\section{Subthreshold swing and trap density: limits and scaling}

\subsection{Model and dimensionless groups}

Consider an $n$-channel film of thickness $t_s$ and permittivity $\varepsilon$ under an insulator of capacitance $C_i$ per area. Traps have energy-independent densities $N$ (per volume and energy) in the film and $D$ (per area and energy) at the gate-side interface. The traps are in equilibrium with the source, the drain bias is small, the mobility is uniform, carriers obey Boltzmann statistics, mobile charge is omitted from Poisson's equation, and the field vanishes at the back surface. Let $q>0$, and measure the potential $\psi$ and gate voltage $V$ from the flat, neutral state.

The trapped charge densities are $-q^2N\psi$ and $-q^2D\psi_s$, where $\psi_s=\psi(0)$. Hence $\psi''=\psi/\lambda^2$ with $\lambda=\sqrt{\varepsilon/(q^2N)}$, and
\begin{equation}
\psi=\psi_s f,\qquad f(y)=\frac{\cosh[\tau(1-y)]}{\cosh\tau},\qquad y=\frac{x}{t_s},\quad \tau=\frac{t_s}{\lambda}.
\end{equation}
Define
\begin{equation}
\nu=\frac{q^2t_sN}{C_i},\quad \delta=\frac{q^2D}{C_i},\quad b=\frac{q\psi_s}{kT},\quad s=\frac{qS}{kT\ln 10},
\end{equation}
with $S=dV/d\log_{10}I$. Gauss's law gives $V=\psi_s(1+\delta+\nu\tanh\tau/\tau)$. Since $I\propto\int_0^1e^{bf}dy$,
\begin{equation}
s=\frac{1+\delta+\nu\tanh\tau/\tau}{m},\qquad m=\frac{\int_0^1 f e^{bf}dy}{\int_0^1 e^{bf}dy}.
\label{eq:full}
\end{equation}

\subsection{Thin film}

For small $\tau$, $f=1-\tau^2(y-y^2/2)+O(\tau^4)$. The bracket has mean $1/3$ and variance $1/45$, so $m=1-\tau^2/3+b\tau^4/45+\dots$ and
\begin{equation}
s=1+\nu+\delta+\frac{(1+\delta)\tau^2}{3}-\frac{(1+\nu+\delta)b\tau^4}{45}+\dots,
\label{eq:thin}
\end{equation}
where $b$-independent terms of order $\tau^4$ are omitted. The two corrections shown are equal in size at $b\tau^2=15(1+\delta)/(1+\nu+\delta)$. As $\tau\to0$,
\begin{equation}
S=\ln(10)\frac{kT}{q}\left[1+\frac{q^2X}{C_i}\right],\qquad X=t_sN+D.
\label{eq:sum}
\end{equation}
In this limit $S$ fixes only the sum $X$, and $S\propto T$.

With $\chi=q^2X/C_i$, small $\chi$ gives the thermal swing with relative correction $\chi$; large $\chi$ gives $S\simeq\ln(10)\,kTqX/C_i$ with relative correction $1/\chi$. Each parameter crosses over where its term equals the rest:
\begin{equation}
C_i=q^2X,\quad D=\frac{C_i}{q^2}+t_sN,\quad t_sN=\frac{C_i}{q^2}+D.
\end{equation}

\subsection{Thick film}

For $\tau\to\infty$, count the gate-induced current, $\propto\int_0^\infty(e^{b e^{-x/\lambda}}-1)\,dx$. Its logarithmic derivative with respect to $b$ is $1-1/b+O(b^{-2})$ for large $b$, hence
\begin{equation}
s=\left(1+\delta+\frac{q\sqrt{\varepsilon N}}{C_i}\right)\left[1+\frac1b+O(b^{-2})\right].
\end{equation}
The bulk term no longer depends on $t_s$ and grows as $\sqrt N$. It meets the thin-film term $\nu$ at $\tau=1$, or $N=\varepsilon/(q^2t_s^2)$.

\subsection{Polycrystalline silicon before and after hydrogenation}

Take $t_s=$ 50 nm, $T=$ 300 K and given swings of 0.5 and 0.15 V per decade before and after hydrogenation. The model assumes an insulator of relative permittivity 4 and thickness 100 nm, $\psi_s=$ 0.3 V, and the bulk-silicon relative permittivity 11.7 (compiled value, Ioffe Institute). Equation~(\ref{eq:sum}) gives $X$; assigning all of it to the bulk gives $N=X/t_s$ and $\tau$:

\begin{center}
\begin{tabular}{lcc}
 & before & after\\ \hline
$\chi$ & 7.40 & 1.52\\
$X$ (eV$^{-1}$\,cm$^{-2}$) & 1.64 × 10¹² & 3.36 × 10¹¹\\
$X/t_s$ (eV$^{-1}$\,cm$^{-3}$) & 3.27 × 10¹⁷ & 6.72 × 10¹⁶\\
$\tau$ for $D=0$ & 1.12 & 0.510
\end{tabular}
\end{center}

For $D=0$ the bulk term overtakes unity at $N=$ 4.42 × 10¹⁶ eV$^{-1}$\,cm$^{-3}$, and $\tau=1$ falls at 2.59 × 10¹⁷ eV$^{-1}$\,cm$^{-3}$. The all-bulk value after hydrogenation lies between them; the one before lies above both. Inserting these $N$ into Eq.~(\ref{eq:full}) yields a swing 16\% below the reading before hydrogenation and 1.7\% above it after. The all-bulk assignment before hydrogenation therefore contradicts the thin-film premise $\tau\ll1$. If all traps sit at the gate-side interface, $\tau=0$ and Eq.~(\ref{eq:sum}) holds within the model for both readings.

The full swing follows the thin-film limit at low bulk trap density and bends over to the thick-film form at high density, so that it reaches the reading before hydrogenation only at a larger $N$ than the thin-film limit gives. The curves show $S$ against $N$ for $D=0$, with $t_s=$ 50 nm, $T=$ 300 K, $\psi_s=$ 0.3 V and the insulator assumed above; the thick-film form is taken to first order in $1/b$, and the horizontal lines mark the two given swings.

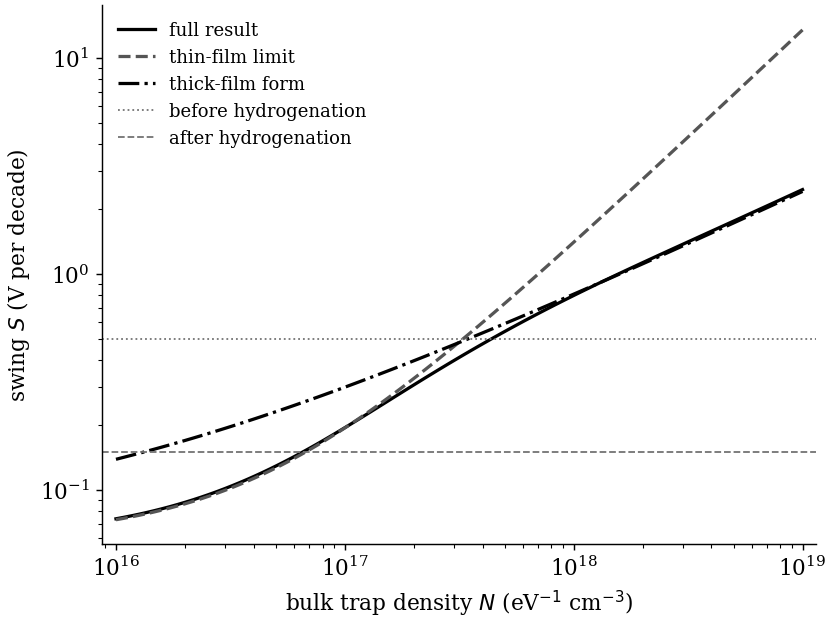

